## Which way does the apparent mirror plane move when one stiffness coefficient changes?

I have a model of a crystalline gate oxide whose stiffness is monoclinic, with the mirror normal along $\mathbf e_3$. Now I want to know how it responds when one thing changes: a forbidden coefficient appears, an allowed one grows, or the crystal is mounted slightly askew. Someone suggested diagonalising $C_{ijkk}$ and $C_{ikjk}$ and looking for a common eigenvector.

Can I predict which way those eigenvectors tilt, and by how much? And if they still agree, may I conclude that the mirror plane is still there?

---

## Answer

You can predict both sign and size. Disagreement between the two tensors rules out a mirror plane. Agreement does not establish one, and two of the five changes below show why.

### The criterion

I use orthonormal axes, sum over repeated indices, and assume the usual symmetries $C_{ijkl}=C_{jikl}=C_{klij}$. Voigt indices 4, 5, 6 stand for the pairs 23, 13, 12. Define

$$Q_{ik}(\mathbf p)=C_{ijkl}\,p_j p_l .$$

The Cowin–Mehrabadi criterion says that a unit vector $\mathbf n$ is normal to a mirror plane of $C$ if and only if

- (a) $\mathbf n$ is an eigenvector of $Q(\mathbf n)$, and
- (b) $\mathbf n$ is an eigenvector of $Q(\mathbf m)$ for every unit vector $\mathbf m\perp\mathbf n$.

To prove it, choose axes with $\mathbf e_3=\mathbf n$. Reflection reverses each component that has an odd number of indices 3. A mirror plane therefore requires eight coefficients to vanish:

$$C_{14},\;C_{15},\;C_{24},\;C_{25},\;C_{34},\;C_{35},\;C_{46},\;C_{56}.$$

Condition (a) says $C_{35}=C_{34}=0$. For (b), put $\mathbf m=(\cos\psi,\sin\psi,0)$. Then

$$Q_{13}=C_{15}\cos^2\psi+(C_{14}+C_{56})\sin\psi\cos\psi+C_{46}\sin^2\psi,$$
$$Q_{23}=C_{56}\cos^2\psi+(C_{25}+C_{46})\sin\psi\cos\psi+C_{24}\sin^2\psi.$$

Both vanish for all $\psi$ exactly when $C_{15}$, $C_{46}$, $C_{56}$, $C_{24}$ and then $C_{14}$, $C_{25}$ are zero. Together, (a) and (b) remove all eight coefficients and nothing else, which proves both directions.

Now take $A_{ij}=C_{ijkk}$ and $B_{ij}=C_{ikjk}$. Their off-diagonal elements involving $\mathbf e_3$ are

$$A_{13}=C_{15}+C_{25}+C_{35},\qquad A_{23}=C_{14}+C_{24}+C_{34},$$
$$B_{13}=C_{15}+C_{35}+C_{46},\qquad B_{23}=C_{24}+C_{34}+C_{56}.$$

A mirror makes all four sums zero, so its normal is a common eigenvector of $A$ and $B$. But four sums cannot fix eight coefficients: terms can cancel.

### The model crystal

All stiffnesses here are assumed values, in GPa:

| $C_{11}$ | $C_{22}$ | $C_{33}$ | $C_{12}$ | $C_{13}$ | $C_{23}$ | $C_{44}$ | $C_{55}$ | $C_{66}$ |
|---|---|---|---|---|---|---|---|---|
| 340 | 280 | 400 | 130 | 120 | 130 | 110 | 80 | 70 |

| $C_{16}$ | $C_{26}$ | $C_{36}$ | $C_{45}$ |
|---|---|---|---|
| 12 | −4 | −8 | −8 |

The eight forbidden coefficients start at zero. The second row is chosen so that $A_{12}=C_{16}+C_{26}+C_{36}$ and $B_{12}=C_{16}+C_{26}+C_{45}$ vanish. Both tensors are then diagonal at the start.

In changes 1 to 4 below, $A$ and $B$ can acquire only a 13 element. Write an eigenvector near $\mathbf e_3$ as $\mathbf n=(\sin\theta,0,\cos\theta)$, so positive $\theta$ means a tilt towards $+\mathbf e_1$. Requiring $A\mathbf n\parallel\mathbf n$, and likewise for $B$, gives

$$\tan2\theta_A=\frac{2A_{13}}{\Delta_A},\qquad \tan2\theta_B=\frac{2B_{13}}{\Delta_B},$$
$$\Delta_A=A_{33}-A_{11}=C_{33}+C_{23}-C_{11}-C_{12},$$
$$\Delta_B=B_{33}-B_{11}=C_{33}+C_{44}-C_{11}-C_{66}.$$

I take the branch $|\theta|<45^\circ$. Here $\Delta_A=$ 60 GPa and $\Delta_B=$ 100 GPa, both positive.

### Reasoning first: five changes

Let $d=$ 3 GPa be an assumed size for a forbidden coefficient.

**1. Switch on $C_{15}=+d$.** It enters $A_{13}$ and $B_{13}$ equally. Both eigenvectors tilt towards $+\mathbf e_1$, but $A$ tilts more because its gap is smaller. They part company, so the mirror is lost. Reversing the sign of $d$ reverses both tilts.

**2. Switch on $C_{46}=+d$ instead.** It enters $B_{13}$ but not $A_{13}$. $A$ stays put, while $B$ tilts by the same angle as in change 1. The mirror is lost again.

**3. Start from state 1 and set $C_{35}=-d$.** The two contributions cancel in both sums, and both eigenvectors return to $\mathbf e_3$. The mirror does not return: condition (a) is violated by $C_{1333}=C_{35}=-d$.

**4. Start from state 1 and raise $C_{23}$.** This coefficient is allowed by the mirror. It widens $\Delta_A$ and leaves $\Delta_B$ alone, so the tilt of $A$ shrinks while that of $B$ stays fixed. When the rise equals $\Delta_B-\Delta_A$, the two eigenvectors coincide at a tilted direction. Whether that direction is a mirror normal must be decided by (a) and (b).

**5. Return to the original crystal and rotate it rigidly about $\mathbf e_2$ by $\varphi$, carrying $\mathbf e_3$ towards $+\mathbf e_1$.** Every tensor built from $C$ rotates with it. Both eigenvectors tilt by $\varphi$, and the mirror survives, with its normal turned by the same angle.

### Now the numbers

For change 4 the required rise is 40 GPa. For change 5, I assume $\varphi=$ 2°.

| Change | $\theta_A$ (degrees) | $\theta_B$ (degrees) | Mirror plane? |
|---|---|---|---|
| 1. $C_{15}=+d$ | 2.86 | 1.72 | no |
| 2. $C_{46}=+d$ | 0 | 1.72 | no |
| 3. $C_{15}=+d$, $C_{35}=-d$ | 0 | 0 | no |
| 4. $C_{15}=+d$, $C_{23}$ raised | 1.72 | 1.72 | no |
| 5. rigid rotation | 2 | 2 | yes |

For small $d$ the two tilts in change 1 are $d/\Delta_A$ and $d/\Delta_B$. Their ratio is then $\Delta_B/\Delta_A=$ 1.67, and halving $d$ halves each tilt.

The tilt angles $\theta_A$ and $\theta_B$ are plotted against $C_{23}$ for change 4, with $C_{15}=+d=$ 3 GPa and all other coefficients held at their values in the model crystal. As $C_{23}$ rises, $\theta_A$ falls while $\theta_B$ stays constant, and the curves cross at $C_{23}=$ 170 GPa. The agreement is confined to this one value, and beyond it $A$ tilts less than $B$.

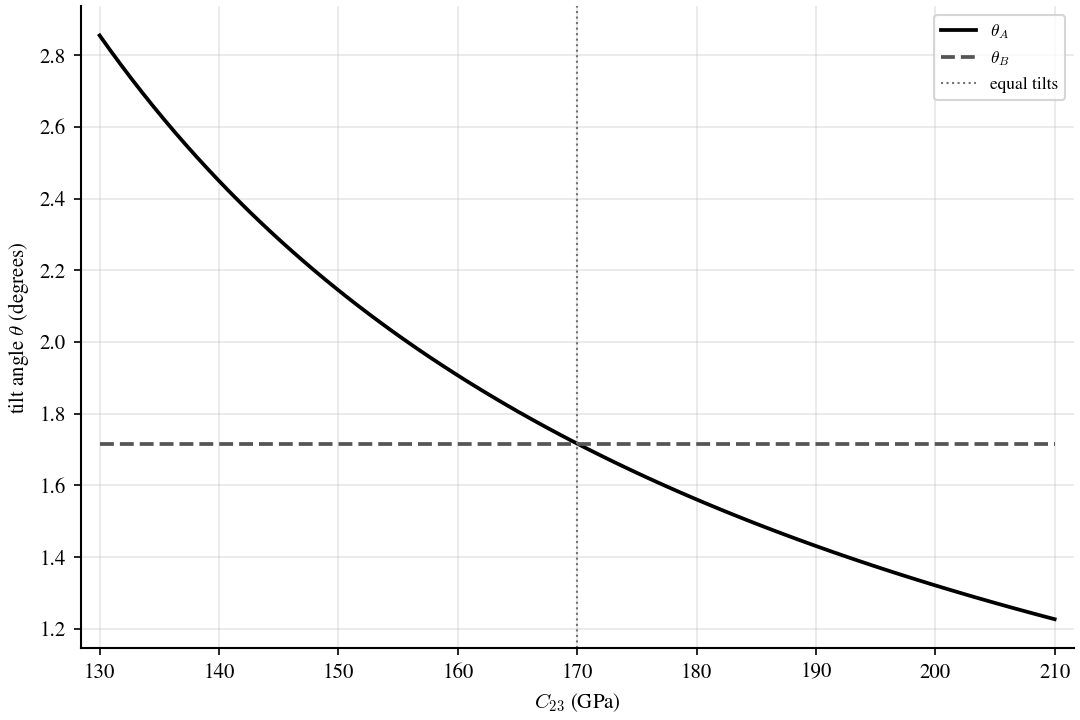

**Why change 4 fails.** Let $\mathbf u=(\cos\theta,0,-\sin\theta)$, which is perpendicular to the common eigenvector $\mathbf n$. Condition (a) requires $r=u_iC_{ijkl}n_jn_kn_l$ to vanish. With $C_{35}=0$,

$$r=\sin\theta\cos\theta\left[C_{11}\sin^2\theta-C_{33}\cos^2\theta+(C_{13}+2C_{55})\cos2\theta\right]+C_{15}\sin^2\theta\,(3\cos^2\theta-\sin^2\theta).$$

To first order in $\theta$ this is $(C_{13}+2C_{55}-C_{33})\,\theta$, which is negative for this crystal. The full expression gives $r=$ −3.58 GPa. So $A$ and $B$ agree on a direction that is not a mirror normal.

**Could a mirror be hiding in another direction?** Not in states 1 to 4. In each of them $A$ has three different eigenvalues, so its eigenvectors $\mathbf n$, $\mathbf u$ and $\mathbf e_2$ (with $\theta=\theta_A$) are the only candidates.

- $\mathbf n$ fails because $B$ disagrees in states 1 and 2, and because (a) fails in states 3 and 4.
- $\mathbf e_2$ fails (a), since $C_{1222}=C_{26}\neq0$.
- $\mathbf u$ fails (a), since its component along $\mathbf e_2$ is

$$C_{2jkl}u_ju_ku_l=\cos\theta\left[C_{16}\cos^2\theta+(C_{36}+2C_{45})\sin^2\theta\right],$$

which is positive at every $\theta_A$ in rows 1 to 4.

**Why change 5 is different.** In the fixed axes the rotated crystal acquires the forbidden-looking coefficient

$$C'_{35}=\sin\varphi\cos\varphi\left[C_{33}\cos^2\varphi-C_{11}\sin^2\varphi-(C_{13}+2C_{55})\cos2\varphi\right],$$

which equals 4.18 GPa. That is larger than the $d$ that destroyed the mirror in change 1. A nonzero coefficient in your chosen axes therefore does not by itself show a loss of symmetry. Test the criterion at the tilted normal.

### Is it still approximately monoclinic?

The tilt angle cannot answer that. Use a distance instead. Split $C$ into parts even and odd under reflection through the plane normal to $\mathbf e_3$. The even part is the nearest stiffness with that mirror, in the norm $\|C\|^2=C_{ijkl}C_{ijkl}$, because the two parts have no nonzero component in common. The distance to it is the norm of the odd part.

Here $C_{15}$ and $C_{35}$ each represent four tensor components, and $C_{46}$ represents eight. Relative to the norm of the original stiffness, the distances are

- change 1: $2|d|/\|C\|=$ 0.812 %,
- changes 2 and 3: $2\sqrt2\,|d|/\|C\|=$ 1.15 %.

State 3 is thus farther from this monoclinic form than state 1, although its two eigenvectors show no tilt at all.

So use $A$ and $B$ to find candidate normals, apply (a) and (b) to decide on a mirror, and compare the odd part with your tolerance to decide whether the symmetry is approximate.